# Charging energy and level width of a Ge hole dot from its Kondo temperature

## Problem

A germanium hole dot with strongly open barriers holds one hole in its active Kramers doublet. These zero-field Kondo temperatures are made for the exercise:

| $i$ | Gate voltage $V_i$ (mV) | $T_K$ (mK) |
|---|---|---|
| 1 | −506 | 422 |
| 2 | −500 | 295 |
| 3 | −494 | 604 |

Each temperature has a relative standard error $\sigma_T$ = 2 %. The lever arm is $\lambda$ = 0.10, with relative standard error $\sigma_\lambda$ = 3 %. Errors are independent, and voltages are taken as error-free. Find the charging energy $U$, the full level width $\Gamma$ and the mid-valley voltage $V_m$, with their errors.

## Solution

**1. Kondo temperature.** Use the Anderson model, treating the doublet as a spin 1/2 conserved in tunnelling. It couples with amplitude $v$ to one wide, flat band of density $\rho$ per spin, so $\Gamma=2\pi\rho v^2$. Measured from the Fermi level, the hole level is

$$E_0=-U/2+x,\qquad x=\lambda e(V-V_m),$$

with $e>0$ and with $U$, $\Gamma$, $\lambda$ independent of $V$. Require $-U<E_0<0$, with both charge excitation energies, $|E_0|$ and $E_0+U$, exceeding $\Gamma$.

To second order in $v$, the Schrieffer–Wolff transformation gives an exchange $J\,\mathbf S\cdot\mathbf s$ between dot and lead spins, with

$$g=\rho J=2\rho v^2\left(\frac1{|E_0|}+\frac1{E_0+U}\right)=\frac{\Gamma U}{\pi|E_0|(E_0+U)}.$$

The weak-coupling scaling equation for the cutoff $D$, taken to third order, $dg/d\ln D=-g^2+g^3/2$, conserves

$$D\sqrt{\frac{g}{1-g/2}}\;e^{-1/g}.$$

Take $k_BT_K$ proportional to this invariant, keep its prefactor to leading order in $g$, and adopt a starting cutoff proportional to $\sqrt{|E_0|(E_0+U)}$. Then

$$k_BT_K=C\sqrt{\Gamma U}\exp\frac{\pi E_0(E_0+U)}{\Gamma U}.$$

Scaling leaves $C$ open; we assume $C$ = 0.5, so the inferred energies are the model's. Since $E_0(E_0+U)=x^2-U^2/4$,

$$\ln\frac{T_K}{T_m}=\frac{\pi x^2}{\Gamma U},\qquad k_BT_m=C\sqrt{\Gamma U}\,e^{-L},\qquad L=\frac{\pi U}{4\Gamma}.$$

Thus $T_K$ has its minimum $T_m$ at mid-valley.

**2. Inversion.** Let $y=\ln(T_K/\mathrm K)$ and $u=(V-V_2)/b$, with step $b$ = 6.0 mV. The parabola through the data is $y=y_2+du+qu^2/2$, where

$$q=y_1-2y_2+y_3,\qquad d=(y_3-y_1)/2.$$

Its vertex lies at $u=t=-d/q$, with height $y_m=y_2-d^2/(2q)$, and $V_m=V_2+bt$. The data give $q$ = 1.07, $t$ = −0.167 and $T_m$ = 291 mK.

The curvature fixes the product $P=\Gamma U$, and the minimum then fixes the ratio:

$$P=\frac{2\pi(\lambda eb)^2}{q},\qquad L=\ln\frac{C\sqrt P}{k_BT_m},$$

$$U=\sqrt{\frac{4LP}{\pi}},\qquad \Gamma=\sqrt{\frac{\pi P}{4L}}.$$

Here $P$ = 2.10 meV² and $L$ = 3.37.

**3. Error propagation.** Work to first order. Then $\delta q=\sum_i c_i\,\delta y_i$ with $c=(1,-2,1)$. The slope vanishes at the vertex, so $\delta y_m=\sum_i w_i\,\delta y_i$, with the interpolation weights

$$w=\left(\tfrac12t(t-1),\;1-t^2,\;\tfrac12t(t+1)\right).$$

Differentiating the inversion formulas gives

$$\tfrac12\delta\ln P=\delta\ln\lambda-\frac{\delta q}{2q},\qquad \delta L=\delta\ln C+\tfrac12\delta\ln P-\delta y_m.$$

For $X_+=U$ and $X_-=\Gamma$, $\delta\ln X_\pm=\tfrac12\delta\ln P\pm\delta L/(2L)$, hence

$$\delta\ln X_\pm=A_\pm\,\delta\ln\lambda+\sum_i a_i^\pm\,\delta y_i\pm\frac{\delta\ln C}{2L},$$

$$A_\pm=1\pm\frac1{2L},\qquad a_i^\pm=-\frac{A_\pm c_i}{2q}\mp\frac{w_i}{2L}.$$

At fixed $C$, independent errors add in quadrature:

$$\left(\frac{\sigma_{X_\pm}}{X_\pm}\right)^2=A_\pm^2\sigma_\lambda^2+\sigma_T^2\sum_i(a_i^\pm)^2.$$

Likewise $\delta t=-(\delta d+t\,\delta q)/q$ gives $\sigma_{V_m}=(b\sigma_T/q)\sqrt{1/2+6t^2}$.

**4. Results.**

| Parameter | Value | Standard error |
|---|---|---|
| $U$ (meV) | 3.00 | 0.13 |
| $\Gamma$ (meV) | 0.701 | 0.024 |
| $V_m$ (mV) | -501.00 | 0.09 |

The smallest charge excitation energy, $|E_0|$ = 0.80 meV at $V_3$, exceeds $\Gamma$ as required; there $g$ = 0.38.

Doubling the assumed $C$ adds $\ln2$ to $L$. This multiplies $U$ and divides $\Gamma$ by $\sqrt{1+(\ln2)/L}$ = 1.10, leaving $\Gamma U$ and $V_m$ unchanged.

The gate voltage $V$ is varied in the plot of $T_K$, with $U$ = 3.00 meV, $\Gamma$ = 0.701 meV, $\lambda$ = 0.10 and $C$ = 0.5 held fixed. On the logarithmic axis the model is a parabola through the three given temperatures, with its minimum $T_m$ = 291 mK at $V_m$ = -501.00 mV. Its curvature fixes the product $\Gamma U$, and the height of its minimum then fixes the ratio $U/\Gamma$ for the assumed $C$.

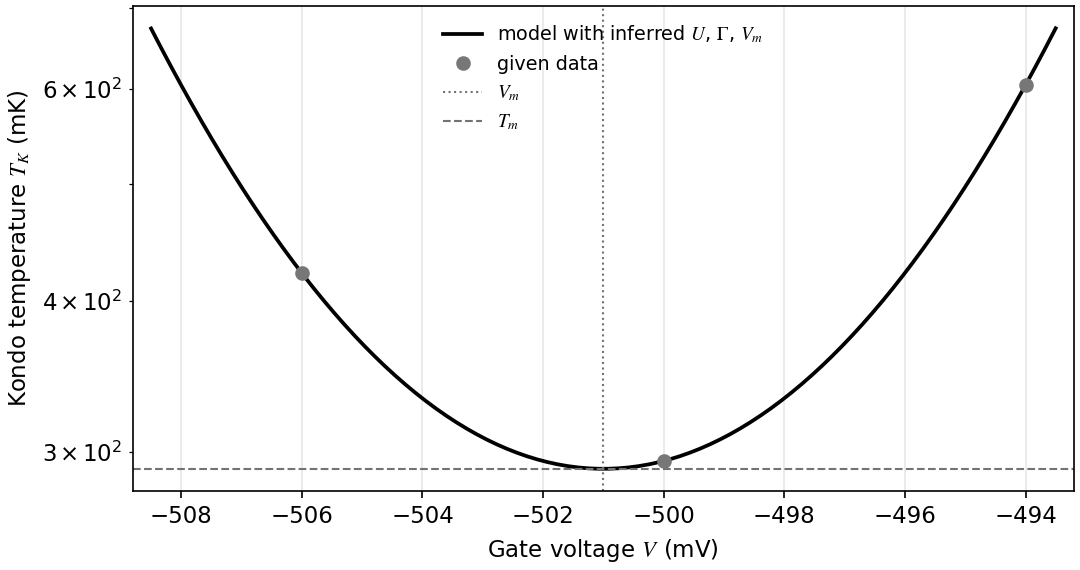

